A Brownian particle's diffusion coefficient can be found in two ways: integrate its velocity correlation up to a lag $t$, or divide its mean-square displacement by $2t$. Heat conductivity $\kappa$ offers the same choice. The total heat current $J$ plays the velocity, and its time integral $G$ plays the displacement. Green-Kubo integrates the correlation of $J$; Helfand divides $\langle G^2\rangle$ by $t$. The curves are calculated for a model crystal whose current is treated as Gaussian noise with a single exponential decay time $\tau$, observed for a run much longer than the lag.

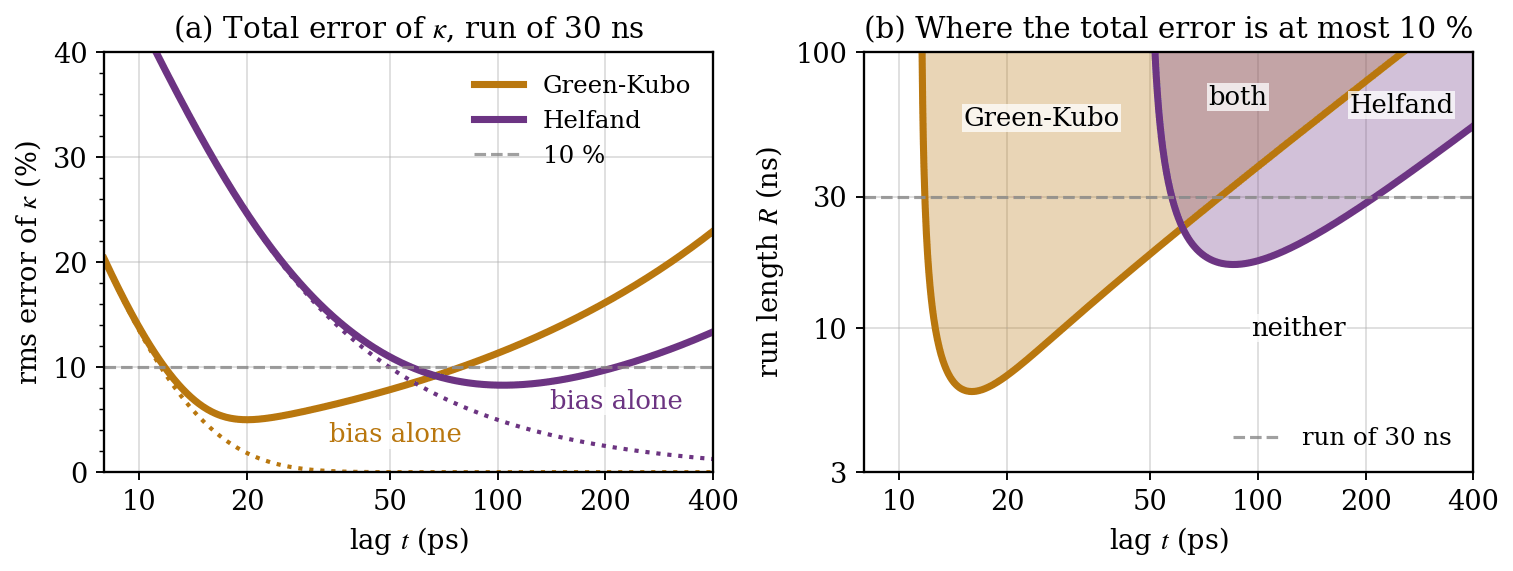

**What carries over.** A Brownian particle first flies straight, and its mean-square displacement then lags behind the diffusive law for good: $\langle x^2\rangle \simeq 2D(t-\tau)$, with $D$ the diffusion coefficient. Dividing by $t$ keeps that late start as a relative bias $\tau/t$. The dotted purple curve in (a) shows the same memory in $G$. At 100 ps it stands at 5 %, so $\tau \approx 0.05 \times 100 = 5$ ps. Green-Kubo uses the local slope of $\langle G^2\rangle$, which forgets the start exponentially; follow the dotted orange curve to see how soon.

The noise carries over too. At the right edge of (a) bias hardly matters, and the solid curves stand near 23 % and 13 %. Squared, their ratio is about 3: at equal long lag, Helfand's averaging over earlier slopes cuts the variance to a third.

**What changes.** A dilute suspension holds many particles, each an independent walker. Ten of them with this same $\tau$ could share the run length at the lowest point of the purple boundary in (b), leaving less than 2 ns for each.

A crystal has only one total $J$, however many atoms contribute. Make the sample ten times larger and $\langle G^2\rangle$ grows tenfold, but so does the scatter of $G^2$. The relative error stays put, and so do the boundaries in (b). For heat, extra atoms can't stand in for extra time; independent runs can.